\section*{Why do two wells form a tensor product when their orbitals form a direct sum?}

\textbf{Question.} I split a $^{87}$Rb condensate between a left and a right well. One atom lives in $\mathcal H_L\oplus\mathcal H_R$, yet treating the wells as subsystems takes a tensor product. How do these fit together, how many atoms end up on the left, and what changes for fermions?

\textbf{Answer.} For orthogonal $\mathcal H_L$ and $\mathcal H_R$, forming the Fock space $\mathcal F$ turns the sum into a product:
\begin{equation}\label{law}
\mathcal F(\mathcal H_L\oplus\mathcal H_R)\cong\mathcal F(\mathcal H_L)\otimes\mathcal F(\mathcal H_R).
\end{equation}
The smallest model of this exponential law has one orbital per well.

\textbf{Two bosonic modes.} Take orthonormal orbitals $L,R$ and identical bosons in one internal state. Map
\begin{equation}\label{map}
\frac{(a_L^\dagger)^k(a_R^\dagger)^l}{\sqrt{k!\,l!}}|0\rangle\mapsto|k\rangle\otimes|l\rangle .
\end{equation}
This takes one orthonormal basis onto another, so it is unitary. Left and right operators commute, hence $a_L\mapsto b\otimes1$ and $a_R\mapsto1\otimes b$, where $b|n\rangle=\sqrt n\,|n-1\rangle$.

Model the condensate by $N$ noninteracting atoms with tunnelling energy $J>0$ and bias $\Delta$:
\begin{equation}
H=\frac{\Delta}{2}(a_R^\dagger a_R-a_L^\dagger a_L)-J(a_L^\dagger a_R+a_R^\dagger a_L).
\end{equation}
The one-atom levels are $\pm\Omega/2$, with $\Omega=\sqrt{\Delta^2+4J^2}$. The lower orbital is
\begin{equation}
\phi=\sqrt p\,L+\sqrt{1-p}\,R,\qquad p=\frac12\left(1+\frac{\Delta}{\Omega}\right).
\end{equation}
The ground state has all atoms in $\phi$. Expanding $a^\dagger(\phi)=\sqrt p\,a_L^\dagger+\sqrt{1-p}\,a_R^\dagger$ by the binomial theorem gives
\begin{equation}\label{bin}
\begin{aligned}
\frac{a^\dagger(\phi)^N}{\sqrt{N!}}|0\rangle&\mapsto\sum_{k=0}^N\sqrt{P_k}\,|k\rangle\otimes|N-k\rangle,\\
P_k&=\binom Nk p^k(1-p)^{N-k}.
\end{aligned}
\end{equation}
Thus $P_k$ is the probability of finding $k$ atoms on the left. Since $0<p<1$, this Schmidt decomposition has $N+1$ nonzero terms: the wells are entangled for $N\ge1$.

For $N=3$ and assumed model values $J/h=20$ Hz and $\Delta/h=30$ Hz, we get $p=0.80$ and
\begin{equation}
(P_0,P_1,P_2,P_3)=(0.008,\ 0.096,\ 0.384,\ 0.512).
\end{equation}
The mean is $Np=2.40$ and the variance $Np(1-p)=0.48$.

The probability $P_k$ of finding $k$ atoms on the left is plotted against the bias for $N=3$ and $J/h=20$ Hz, with the example at $\Delta/h=30$ Hz marked. At zero bias the four Schmidt weights are spread most evenly, with $P_0=P_3=1/8$ and $P_1=P_2=3/8$. For $|\Delta|\gg J$ a single weight, $P_3$ or $P_0$, approaches 1, and the state tends to a product with all atoms in the lower well.

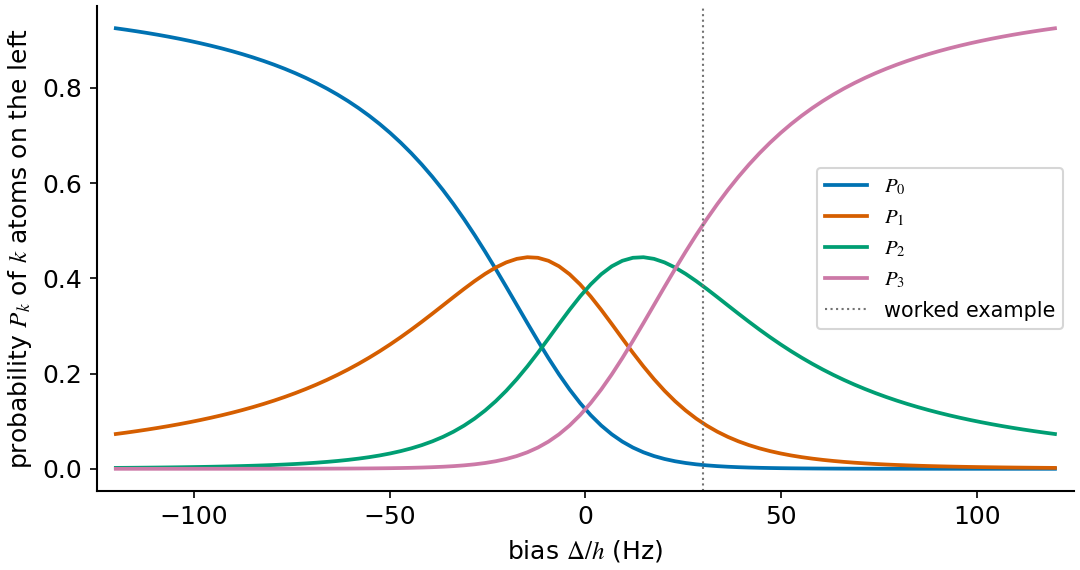

\textbf{Two fermionic modes.} For spinless fermions, map $(c_L^\dagger)^k(c_R^\dagger)^l|0\rangle\mapsto|k\rangle\otimes|l\rangle$ with $k,l\in\{0,1\}$. Moving $c_R$ past $(c_L^\dagger)^k$ produces $(-1)^k$, so $c_L\mapsto s\otimes1$ and $c_R\mapsto Z\otimes s$, where, in the basis $|0\rangle,|1\rangle$,
\begin{equation}
s=\begin{pmatrix}0&1\\0&0\end{pmatrix},\qquad Z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
Then $\{c_L,c_R\}\mapsto\{s,Z\}\otimes s=0$. Without $Z$ the anticommutator would be $2s\otimes s\ne0$.

\textbf{The general statement.} With more modes, choose an orthonormal basis in each well and write all left creation operators first. Applying \eqref{map} to these occupation-number states proves \eqref{law}. Annihilators are antilinear in their orbital, so for $f_L\in\mathcal H_L$ and $f_R\in\mathcal H_R$,
\begin{align}
a(f_L+f_R)&\mapsto a(f_L)\otimes1+1\otimes a(f_R),\\
c(f_L+f_R)&\mapsto c(f_L)\otimes1+(-1)^{N_L}\otimes c(f_R).
\end{align}
Here $N_L$ counts particles on the left, and $(-1)^{N_L}$ generalises $Z$. A condensate of $N$ bosons in a normalised orbital $f_L+f_R$, with both parts nonzero, reduces to the two-mode state: take $L=f_L/\|f_L\|$ and $R=f_R/\|f_R\|$, and \eqref{bin} holds with $p=\|f_L\|^2$.

Finally, $n$ particles in $m$ modes have $\binom{m+n-1}{n}$ bosonic or $\binom mn$ fermionic states. The map preserves total particle number, so for finite mode numbers $m_L,m_R\ge1$, equating dimensions at fixed $N$ gives the Vandermonde identities
\begin{align}
\binom{m_L+m_R+N-1}{N}&=\sum_{k=0}^N\binom{m_L+k-1}{k}\binom{m_R+N-k-1}{N-k},\\
\binom{m_L+m_R}{N}&=\sum_{k=0}^N\binom{m_L}{k}\binom{m_R}{N-k}.
\end{align}
For $m_L=m_R=1$, the first counts the $N+1$ terms in \eqref{bin}. The second gives $1,2,1$ for $N=0,1,2$, the four states of the fermionic model.